## Question: why does my B2 ordering temperature ignore the disordered interaction parameter?

I am modelling a metal line made of a binary alloy of A and B atoms on a B2 lattice, which has two equivalent sublattices. The Gibbs energy is split into a disordered and an ordering part,

$$G=G_{\rm dis}(x)+G_{\rm ord}(y^\alpha,y^\beta)-G_{\rm ord}(x,x),$$

with the ordering part written as $(A,B)_{0.5}(A,B)_{0.5}$. My assumed ordering parameters are $G_{AB}=G_{BA}=$ −4.8 kJ/mol and $L=$ 1.0 kJ/mol on each sublattice.

I then changed the regular-solution parameter $\Omega$ in $G_{\rm dis}$ from −7.60 kJ/mol to an assumed 6 kJ/mol. At equal amounts of A and B the ordering temperature stayed at 698 K. Is this a mistake? Is there a model small enough to check by hand?

## Answer

It is no mistake. At fixed composition, $G_{\rm dis}$ does not contain the order parameter, so it cannot move the temperature at which order sets in. It does help to decide whether the ordered alloy stays homogeneous. A cell of four sites shows both.

### Conventions

- $x$ is the overall fraction of B, and $X=x(1-x)$.
- $y^\alpha=x+\eta$ and $y^\beta=x-\eta$ are the fractions of B on the two sublattices. The order parameter $\eta$ is zero in the disordered alloy.
- All Gibbs energies are per mole of atoms, at fixed pressure. The end members AA and BB are the zero of energy.
- $L$ does not depend on what occupies the other sublattice. $G_{AB}$, $L$ and $\Omega$ do not depend on temperature.
- There are no vacancies, and $f(y)=y\ln y+(1-y)\ln(1-y)$.

### The four-site cell

An interaction inside a sublattice needs two sites on that sublattice. Four sites, $\alpha_1,\alpha_2,\beta_1,\beta_2$, are therefore the fewest that give both sublattices such an interaction. They form six pairs:

- four $\alpha\beta$ pairs, each costing $u$ if its atoms are unlike;
- two pairs within a sublattice, each costing $w$ if its atoms are unlike.

Like pairs cost nothing. A large crystal is described by copies of this cell, and the premise is that the sites are occupied independently, with probabilities $y^\alpha$ and $y^\beta$ for B. Averaging over the $2^4$ configurations gives, per site,

$$\frac{\langle E\rangle}{4}=u\left[y^\alpha(1-y^\beta)+y^\beta(1-y^\alpha)\right]+\frac w2\left[y^\alpha(1-y^\alpha)+y^\beta(1-y^\beta)\right].$$

For independent sites the entropies add. Half the sites belong to each sublattice, so the molar Gibbs energy of the cell model is

$$\begin{aligned}G_{\rm ord}={}&G_{AB}\left[y^\alpha(1-y^\beta)+y^\beta(1-y^\alpha)\right]\\&+L\left[y^\alpha(1-y^\alpha)+y^\beta(1-y^\beta)\right]+\frac{RT}{2}\left[f(y^\alpha)+f(y^\beta)\right],\end{aligned}$$

with $G_{AB}=N_Au$ and $L=N_Aw/2$. This is your ordering part, term by term. Your parameters correspond to $u=$ −49.7 meV and $w=$ 20.7 meV.

### Inserting the order parameter

The two brackets become

$$y^\alpha(1-y^\beta)+y^\beta(1-y^\alpha)=2X+2\eta^2,$$

$$y^\alpha(1-y^\alpha)+y^\beta(1-y^\beta)=2X-2\eta^2.$$

Order creates unlike pairs between the sublattices and removes them within each sublattice. Subtracting $G_{\rm ord}(x,x)$ cancels the $2X$ terms and the entropy of random mixing. What remains is

$$G-G_{\rm dis}(x)=-2W\eta^2+\frac{RT}{2}\left[f(x+\eta)+f(x-\eta)-2f(x)\right],\qquad W=L-G_{AB}.$$

At $\eta=0$ the right side vanishes and $G=G_{\rm dis}$, as the partitioning requires. For your parameters $W=$ 5.80 kJ/mol.

The cell model on its own is one case of the general formula. Its disordered excess is $2X(G_{AB}+L)$, so it corresponds to $\Omega=2(G_{AB}+L)=$ −7.60 kJ/mol, your first value. Any other $\Omega$ changes $G_{\rm dis}$ and leaves the right side above as it is.

### The critical line

Since $f''(x)=1/X$, the expansion in $\eta$ is

$$G-G_{\rm dis}=a\eta^2+b\eta^4+\dots,\qquad a=\frac{RT}{2X}-2W,\qquad b=\frac{RT(1-3X)}{12X^3}.$$

The disordered state loses its stability against ordering where $a=0$:

$$\boxed{T_c(x)=\frac{4(L-G_{AB})\,x(1-x)}{R}}\qquad (L>G_{AB}).$$

At $x=1/2$ this is $W/R=$ 698 K. At $x=$ 0.3 it is 586 K. No parameter of $G_{\rm dis}$ appears.

### The closed solution below the line

The expansion is not needed to find the amount of order. Setting the derivative with respect to $\eta$ to zero gives, for $\eta>0$,

$$T(\eta)=\frac{4W\eta}{R\left[\operatorname{artanh}\dfrac{\eta}{x}+\operatorname{artanh}\dfrac{\eta}{1-x}\right]}.$$

The function $\operatorname{artanh}(z)/z$ rises steadily from 1 for $0<z<1$ and diverges at $z=1$. Hence $T(\eta)$ falls steadily from $T_c$ at $\eta\to0$ to zero at the largest possible $\eta$, which is the smaller of $x$ and $1-x$. Each temperature below $T_c$ has one positive solution, and it grows continuously from zero on cooling at fixed composition.

At $x=1/2$, with $s=2\eta$, the result shortens to

$$\frac{T}{T_c}=\frac{s}{\operatorname{artanh}s},\qquad\text{or}\qquad s=\tanh\frac{T_c\,s}{T}.$$

Two points to check by hand:

- At $x=1/2$, an order of $s=$ 0.8 belongs to $T=$ 508 K.
- At $x=$ 0.3, an order of $\eta=$ 0.15 belongs to $T=$ 546 K.

Minimising $G$ numerically at these two temperatures returns the same values of $s$ and $\eta$.

### What $\Omega$ does change

So far $x$ was held fixed. Now let the alloy split into regions of different composition, at constant temperature, with $G_{\rm dis}=\Omega X+RTf(x)$.

On the disordered side, the curvature that resists unmixing is $G_{\rm dis}''=RT/X-2\Omega$. On the critical line $RT_c/X=4W$, so it equals $4W-2\Omega$ at every composition.

On the ordered side $\eta$ adjusts itself to $\eta^2=-a/(2b)$ to leading order, which lowers $G$ by $a^2/(4b)$. Differentiating twice with respect to $x$ and then setting $a=0$ gives the curvature just inside the ordered region:

$$K=G_{\rm dis}''-\frac{(a')^2}{2b},\qquad a'=\left(\frac{\partial a}{\partial x}\right)_T=-\frac{RT(1-2x)}{2X^2}.$$

With $(1-2x)^2=1-4X$ and $RT=4WX$ this becomes

$$K=4W-2\Omega-\frac{6W(1-4X)}{1-3X}=2\left[\frac{W(6X-1)}{1-3X}-\Omega\right].$$

Here are your two choices of $\Omega$:

| $x$ | $\Omega$ (kJ/mol) | $T_c$ (K) | $K$ (kJ/mol) |
|---|---|---|---|
| 1/2 | −7.60 | 698 | 38.4 |
| 1/2 | 6 | 698 | 11.2 |
| 0.3 | −7.60 | 586 | 23.4 |
| 0.3 | 6 | 586 | −3.85 |

The third column does not respond to $\Omega$, but the fourth does. In the last row $K$ is negative: a homogeneous ordered alloy just inside the line can lower its Gibbs energy by splitting into regions of different composition. The disordered curvature there is still positive, 11.2 kJ/mol, so it is the coupling between order and composition that drives the splitting. At $x=$ 0.3 the sign of $K$ changes at $\Omega=$ 4.08 kJ/mol.

Differentiating $G$ twice with respect to $x$ gives the curvature on either side of the critical line, plotted here against composition with $W=$ 5.80 kJ/mol held fixed and $T=T_c(x)$ at each point. For $\Omega=$ −7.60 kJ/mol, $K$ stays positive over the whole range shown, while for $\Omega=$ 6 kJ/mol it is positive only between $x=$ 0.337 and $x=$ 0.663. The disordered curvature for the same $\Omega=$ 6 kJ/mol is constant and positive, and $K$ meets it only at $x=1/2$.

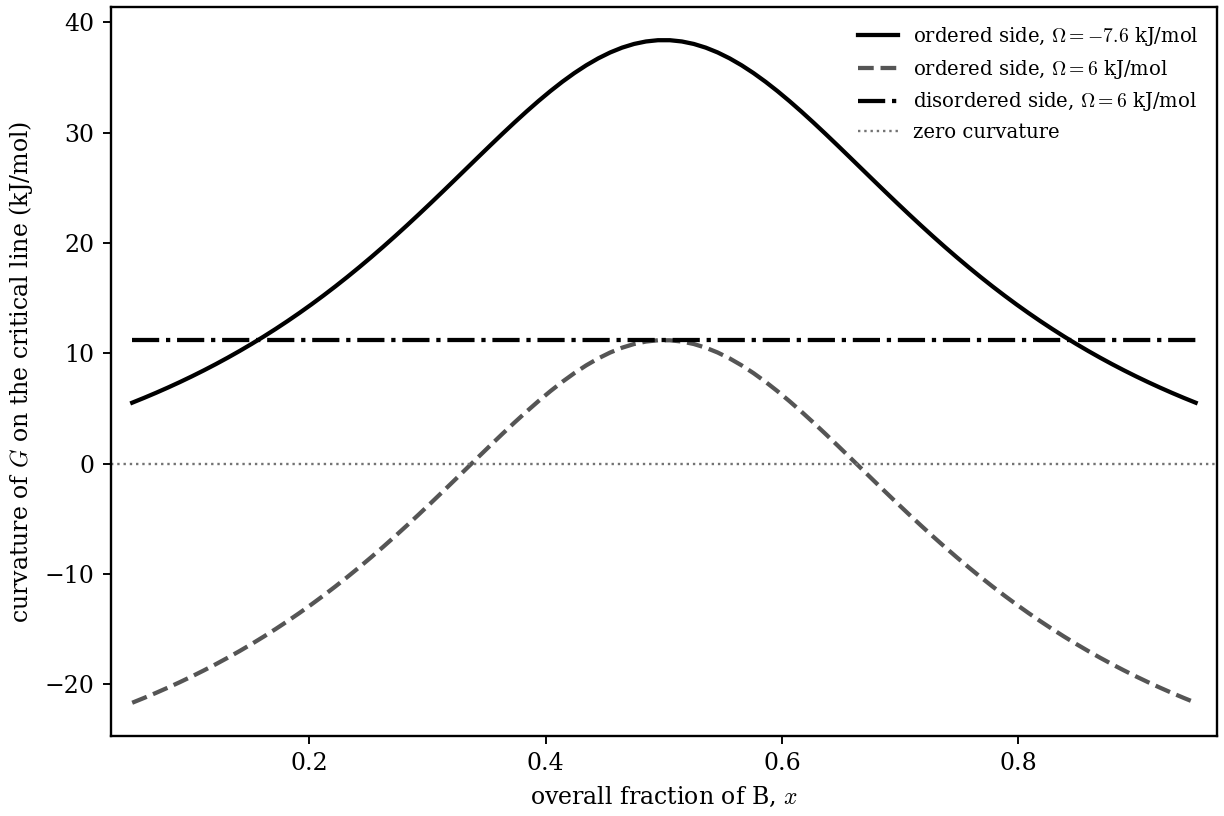

So $T_c(x)$ is the line where the disordered alloy becomes unstable to ordering at fixed composition. To find out which phases coexist, you also need the common tangents of the full $G$, and those depend on $G_{\rm dis}$.

### Comparison with the general statement

| General statement | Four-site cell |
|---|---|
| $G$ reduces to $G_{\rm dis}$ without order | The right side vanishes at $\eta=0$ |
| The ordering excess is $2(G_{AB}-L)\eta^2$ | Unlike pairs change by $+2\eta^2$ between and $-2\eta^2$ within sublattices |
| $T_c=4(L-G_{AB})x(1-x)/R$ | $T_c=4(w/2-u)x(1-x)/k_B$ |
| $T_c$ is independent of the excess in $G_{\rm dis}$ | $\Omega$ multiplies $X$, which does not contain $\eta$ |

The same formulas cover the full B2 lattice if the sites are again independent. Each site has 8 nearest neighbours on the other sublattice and 6 second neighbours on its own. If unlike pairs cost $v_1$ and $v_2$ respectively, counting each pair once gives $G_{AB}=4N_Av_1$ and $L=3N_Av_2$. The cell therefore stands for the lattice when $u=4v_1$ and $w=6v_2$.

One check on your input: the factor 4 belongs to parameters per mole of atoms. If yours refer to $(A,B)_1(A,B)_1$, with two moles of atoms per formula unit, both $G_{AB}$ and $L$ are twice as large for the same alloy, and the formula reads $T_c=2(L-G_{AB})x(1-x)/R$.